The next calculation should settle what sets the wavevector at which a thin insulating slab screens best. I propose computing the static screening of two slabs of one material, the second four times as thick as the first. The case for this choice comes from a model layer: electrons bound in harmonic wells of length $\ell$, with all charges spread evenly over the thickness $d$. Its dielectric function $\varepsilon(q)$ is the ratio of bare to screened potential at in-plane wavevector $q$, and $r_0$ is the initial slope of $\varepsilon(q)$.

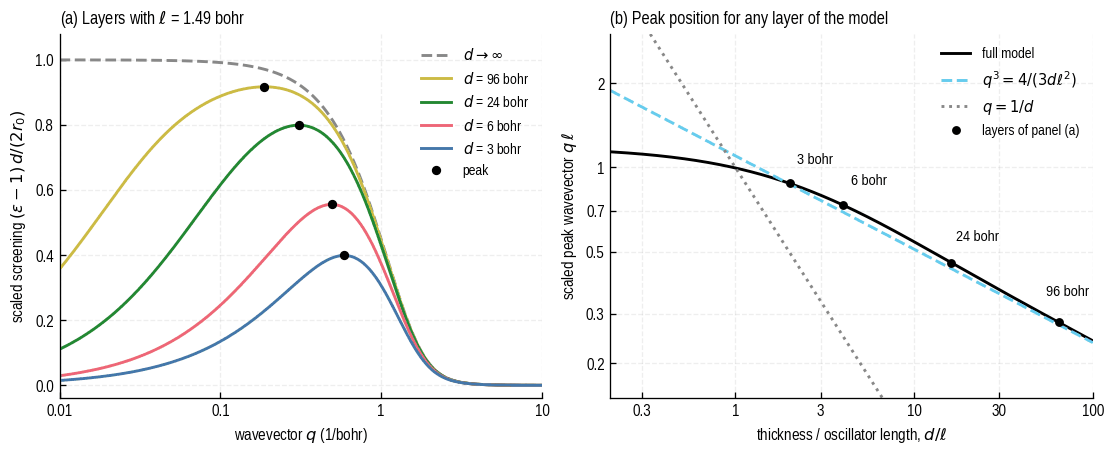

**What the two slabs will test**

In panel (a), follow the green and yellow curves. To the right of their peaks they close in on the grey dashed bulk curve; to the left they fall away from it, the thinner slab sooner. Two losses therefore compete. At long wavelength the field leaks out of the slab, which costs a fraction of about $1/(qd)$ of the bulk screening. At short wavelength the bound electrons respond less, which costs about $3q^2\ell^2/8$. For a thick slab, the sum of the losses is smallest at

$$q^3=\frac{4}{3d\ell^2}.$$

Fourfold thickness should then multiply the peak wavevector by $4^{-1/3}\approx0.63$. Read the black dots on the green and yellow curves and take their ratio: it comes out close to this. A peak tied to $1/d$ would have moved by a factor of 0.25.

**Choosing the thicknesses**

Panel (b) shows where to work. Near $d/\ell=2$ the black curve crosses the light-blue law, but at a different slope. A slab there would give the right position without obeying the scaling. Further left the black curve flattens, and the peak depends mainly on $\ell$. Both slabs should therefore lie at $d/\ell\gtrsim10$, where the two lines run nearly parallel.

**The calculation**

1. *Get $\ell$ from the bulk.* Choose a layered insulator with weakly coupled layers, so that its internal response changes little with thickness. Compute the in-plane $\varepsilon(q)$ of the bulk crystal and fit the first few per cent of the fall in $\varepsilon-1$ to $1-3q^2\ell^2/8$. This defines an effective $\ell$ without using any slab peak.

2. *Predict before computing.* Suppose the fit gives $\ell=2$ bohr. Take slabs of 20 and 80 bohr, so $d/\ell=10$ and 40. For the first, read the black curve in panel (b) at 10 and divide by 2 bohr; that is the centre of the first $q$ grid. For the second, the curve gives about 0.33, hence $q\approx0.17$ bohr⁻¹.

3. *Cover the rival prediction too.* If the peak followed $1/d$, the thick slab would peak at a quarter of the thin slab's wavevector, near 0.07 bohr⁻¹. The grid for the thick slab should run from 0.04 to 0.4 bohr⁻¹, with the Coulomb interaction between periodic images cut off.

4. *Fit the whole top.* The yellow maximum is broad, so small numerical errors can decide which single point is highest. Use points evenly spaced in $\log q$ and fit a smooth curve through the maximum. Average the applied charge and the potential over the full thickness in both slabs, as the model does.

**Reading the result**

| Peak wavevector, thick slab ÷ thin slab | Interpretation |
|---|---|
| about 0.6 | leakage and internal response compete as in the model |
| about 0.25 | the peak follows inverse thickness |
| near 1 | an internal length dominates, even at these thicknesses |

The ratio is the main test, because the factor $4/3$ belongs to harmonic wells and an evenly spread, frozen charge profile. A real slab can also polarize across its thickness, which the model leaves out. If both peaks are displaced from their predictions by the same factor, the scaling survives and the material has its own prefactor. That prefactor, once known, would place the $q$ grid for every thicker slab of the same material.